# Dirac–Frenkel error bound for a Gaussian in a Morse model of H₂

## Problem

The stretch of an H₂ molecule is modelled as motion on one Born–Oppenheimer surface, without rotation:

$$H=-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial x^2}+V(x),\qquad V(x)=D\left(1-e^{-ax}\right)^2 .$$

The displacement $x$ of the bond length from the minimum runs over the whole real line. Each atom has mass 1.008 amu, so the reduced mass is $\mu$ = 0.504 amu. The depth $D$ = 4.7 eV and the range parameter $a$ = 2 Å⁻¹ are assumed, and all results below belong to this model.

The solution $\psi(t)$ of $i\hbar\dot\psi=H\psi$ is approximated by one Gaussian,

$$u=\exp\left\{\frac{i}{\hbar}\left[\gamma+p(x-q)+\tfrac12A(x-q)^2\right]\right\},$$

with $q,p$ real, $A,\gamma$ complex and $\operatorname{Im}A>0$. Initially $u(0)=\psi(0)$ and $\|u(0)\|=1$. The parameters follow the Dirac–Frenkel principle

$$\langle\eta|(i\hbar\,\partial_t-H)u\rangle=0\quad\text{for all }\eta\in\mathcal T_u, \tag{1}$$

where $\mathcal T_u$ is the tangent space of the trial manifold at $u$. The inner product is antilinear in its first argument.

1. For a general manifold with complex-linear tangent spaces, derive the conservation laws and a bound on the error $\varepsilon(t)=\|u(t)-\psi(t)\|$.
2. For the Gaussian, find the equations of motion and evaluate the integrand of the bound.
3. Find the narrowest Gaussian with constant $q$, $p$ and $A$. For how long does the bound guarantee $\varepsilon\le$ 0.1?
4. Compare the bound with the error of that Gaussian at 0.5, 1, 5, 10 and 20 fs.

## Solution

### 1. Conservation laws and error bound

Let $H$ be self-adjoint and time-independent. Let $u(t)$ be continuously differentiable and lie in the domain of $H$, with $Hu(t)$ continuous. Write $P$ for the orthogonal projector onto $\mathcal T_u$. The velocity $\dot u$ is a tangent vector, and complex linearity makes $i\hbar\dot u$ one too. Equation (1) therefore reads

$$i\hbar\dot u=PHu. \tag{2}$$

**Energy.** Choosing $\eta=\dot u$ in (1) gives

$$\frac{d}{dt}\langle u|Hu\rangle=2\operatorname{Re}\langle\dot u|Hu\rangle=2\operatorname{Re}\left(i\hbar\|\dot u\|^2\right)=0 .$$

**Norm.** If $u\in\mathcal T_u$, we may choose $\eta=u$. Since $\langle u|Hu\rangle$ is real,

$$\frac{d}{dt}\|u\|^2=2\operatorname{Re}\langle u|\dot u\rangle=2\operatorname{Re}\frac{\langle u|Hu\rangle}{i\hbar}=0 .$$

**Error.** The vector $e^{iHt/\hbar}\psi(t)$ is constant, so (2) gives

$$\frac{d}{dt}\left[e^{iHt/\hbar}(u-\psi)\right]=\frac{i}{\hbar}\,e^{iHt/\hbar}(1-P)Hu .$$

Integrate over time and take norms. The exponential is unitary, and the triangle inequality yields

$$\varepsilon(t)\le\varepsilon(0)+\frac1\hbar\int_0^t\Delta(s)\,ds,\qquad \Delta=\|(1-P)Hu\| . \tag{3}$$

For normalised $u$ the residual $\Delta$ is an energy, and the rate $\Delta/\hbar$ is the distance of $Hu/(i\hbar)$ from $\mathcal T_u$. The bound is *a posteriori*: its integrand is computed from $u$, without knowledge of $\psi$.

### 2. The Gaussian in the Morse potential

The Gaussian is the exponential of a quadratic polynomial with three independent complex coefficients. Hence $\mathcal T_u$ consists of $u$ times the complex polynomials of degree at most 2. This space is complex-linear and contains $u$, so both conservation laws hold.

The kinetic term

$$-\frac{\hbar^2}{2\mu}\frac{\partial^2u}{\partial x^2}=\frac{[p+A(x-q)]^2-i\hbar A}{2\mu}\,u$$

lies in $\mathcal T_u$, which leaves $\Delta=\|(1-P)Vu\|$.

The density $|u|^2$ is a normal distribution with mean $q$ and variance $\sigma^2=\hbar/(2\operatorname{Im}A)$. Put $z=(x-q)/\sigma$ and $y=a^2\sigma^2$, and define Hermite polynomials by

$$e^{kz-k^2/2}=\sum_{n\ge0}\frac{k^n}{n!}\mathrm{He}_n(z).$$

The functions $\mathrm{He}_n(z)\,u/\sqrt{n!}$ form an orthonormal basis, and those with $n=0,1,2$ span $\mathcal T_u$. Apply the generating function with $k=-a\sigma$ and $k=-2a\sigma$ to the two exponentials in $V=D(1-2e^{-ax}+e^{-2ax})$. The result is $V=\sum_n v_n\mathrm{He}_n(z)/n!$ with

$$v_0=D(1-2f_1+f_2),\qquad v_n=D(-a\sigma)^n\left(2^nf_2-2f_1\right)\quad(n\ge1),$$

$$f_1=e^{-aq+y/2},\qquad f_2=e^{-2aq+2y}.$$

The projector keeps the first three terms: $PVu=[v_0+v_1z+\tfrac12v_2(z^2-1)]u$. Insert this in (2) and compare powers of $x-q$. The linear term gives $A\dot q-\dot p=Ap/\mu+v_1/\sigma$, whose imaginary and real parts fix $\dot q$ and $\dot p$. Together with the quadratic and constant terms,

$$\dot q=\frac p\mu,\qquad \dot p=-\frac{v_1}{\sigma},\qquad \dot A=-\frac{A^2}{\mu}-\frac{v_2}{\sigma^2},\qquad \dot\gamma=\frac{p^2+i\hbar A}{2\mu}-v_0+\frac{v_2}{2}. \tag{4}$$

The conserved energy is

$$E=\frac{p^2+|A|^2\sigma^2}{2\mu}+v_0 .$$

The discarded terms give $\Delta^2=\sum_{n\ge3}v_n^2/n!$ by Parseval's identity. Expanding the square and summing the three exponential series, with $R(w)=e^w-1-w-w^2/2$, we obtain

$$\Delta^2=D^2\left[f_2^2R(4y)-4f_1f_2R(2y)+4f_1^2R(y)\right]. \tag{5}$$

Along any solution of (4), the functions $q(t)$ and $\sigma(t)$ thus determine the bound (3).

### 3. The stationary Gaussian

Constant $q$ requires $p=0$. Constant $p$ requires $v_1=0$, that is $f_1=f_2$, so

$$q=\frac{3y}{2a},\qquad f_1=f_2=e^{-y},\qquad v_2=2Dye^{-y}.$$

Constant $A$ requires $\operatorname{Re}A=0$ and $v_2=\hbar^2/(4\mu\sigma^2)$. With $K=\hbar^2a^2/(2\mu)$ and $\lambda=\sqrt{D/K}$, the last condition becomes

$$y\,e^{-y/2}=\frac1{2\lambda}. \tag{6}$$

The data give $K$ = 16.59 meV and $\lambda$ = 16.83. The left side of (6) rises to $2/e$ at $y=2$ and then falls to zero, so there are two roots. The smaller is $y$ = 0.03016, for which

- $\sigma=\sqrt y/a$ = 0.0868 Å,
- $q=3y/(2a)$ = 0.0226 Å,
- $E=v_0+v_2/2=D[1-(1-y)e^{-y}]$ = 277.1 meV.

The last equation of (4) reduces to $\dot\gamma=-E$, so $u(t)=e^{-iEt/\hbar}u(0)$. The residual (5) is constant:

$$\Delta=De^{-y}\sqrt{R(4y)-4R(2y)+4R(y)} .$$

Its value is $\Delta$ = 59.7 meV. Since $\varepsilon(0)=0$, the bound (3) becomes

$$\varepsilon(t)\le\frac{\Delta\,t}{\hbar}. \tag{7}$$

With $\hbar$ = 658.2 meV fs, the time scale is $\hbar/\Delta$ = 11.0 fs. **The bound guarantees $\varepsilon\le$ 0.1 up to $t$ = 1.10 fs.**

### 4. Comparison with the error

For the stationary Gaussian, $\varepsilon=\|(1-e^{-i(H-E)t/\hbar})u(0)\|$. The spectral theorem turns this into

$$\varepsilon^2=4\left\langle\sin^2\frac{(H-E)t}{2\hbar}\right\rangle, \tag{8}$$

with the average taken in $u(0)$. Here $PHu=Eu$, so $\Delta^2=\langle(H-E)^2\rangle$. Using $\sin^2\theta\le\theta^2$ in (8) recovers (7). Moreover $\varepsilon/t\to\Delta/\hbar$ as $t\to0$, so no smaller slope can be used in (7).

To evaluate (8), use the Morse bound states, which have $0\le n<\lambda-\tfrac12$. With $\zeta=2\lambda e^{-ax}$ and the associated Laguerre polynomials $L_n^{(\alpha)}$,

$$E_n=D-K\left(\lambda-n-\tfrac12\right)^2,$$

$$\phi_n=\sqrt{\frac{a\,n!\,(2\lambda-2n-1)}{\Gamma(2\lambda-n)}}\;\zeta^{\lambda-n-1/2}e^{-\zeta/2}L_n^{(2\lambda-2n-1)}(\zeta).$$

Numerical quadrature gives the weights $w_n=|\langle\phi_n|u(0)\rangle|^2$ for $n=0,\dots,10$. The ground state has $w_0$ = 0.99866 and lies $E-E_0$ = 2.06 meV below the Gaussian's energy. The higher bound states and the continuum carry the remaining weight $W=1-\sum_{n=0}^{10}w_n$ = 5.9 × 10⁻⁶. They add between 0 and $4W$ to (8), so $\varepsilon_-\le\varepsilon\le\varepsilon_+$ with

$$\varepsilon_-^2=4\sum_{n=0}^{10}w_n\sin^2\frac{(E_n-E)t}{2\hbar},\qquad \varepsilon_+^2=\varepsilon_-^2+4W .$$

| $t$ (fs) | $\varepsilon_-$ | $\varepsilon_+$ | bound (7) |
|---|---|---|---|
| 0.5 | 0.0407 | 0.0410 | 0.0454 |
| 1 | 0.0630 | 0.0632 | 0.0907 |
| 5 | 0.0532 | 0.0534 | 0.4536 |
| 10 | 0.0776 | 0.0777 | 0.9073 |
| 20 | 0.0698 | 0.0700 | 1.8145 |

The bound lies above $\varepsilon_+$ in every row. At 0.5 fs the error exceeds four fifths of the bound, while at 20 fs the bound is more than ten times the error.

The gap opens because (7) lets every spectral term grow as $t^2$, although $\sin^2\theta\le1$. Apply $\sin^2\theta\le\theta^2$ to the ground-state term of (8) and $\sin^2\theta\le1$ to the rest:

$$\varepsilon^2\le w_0\left[\frac{(E-E_0)t}{\hbar}\right]^2+4(1-w_0).$$

This estimate, which needs the ground state of $H$, keeps $\varepsilon\le$ 0.1 up to 21.8 fs. That is 20 times the interval that (3) certifies from the Gaussian alone.

When does the bound (7) stop following the error? The plot shows $\varepsilon_-$ for the stationary Gaussian up to 10 fs on a logarithmic scale, together with (7) for $\Delta$ = 59.7 meV and the ground-state estimate. The bound is close to the error at first but keeps growing and crosses the tolerance 0.1 at 1.10 fs, whereas the error oscillates beneath the ground-state estimate, which stays below the tolerance throughout this range.

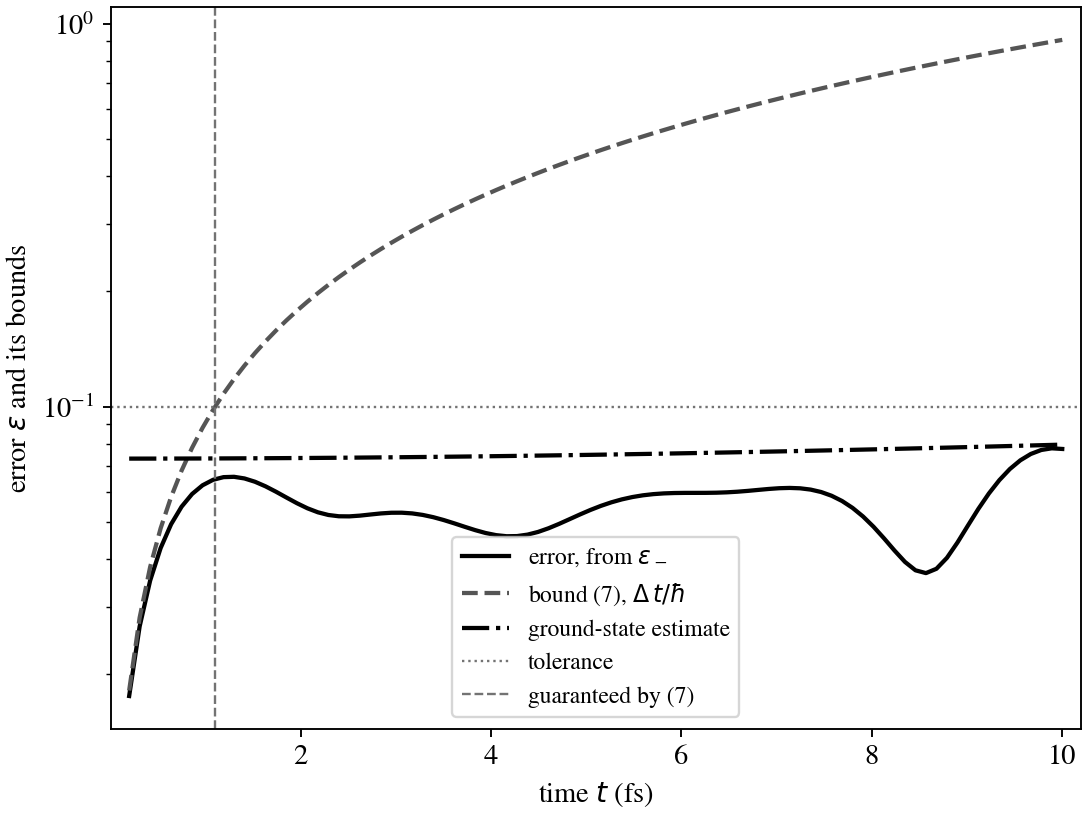

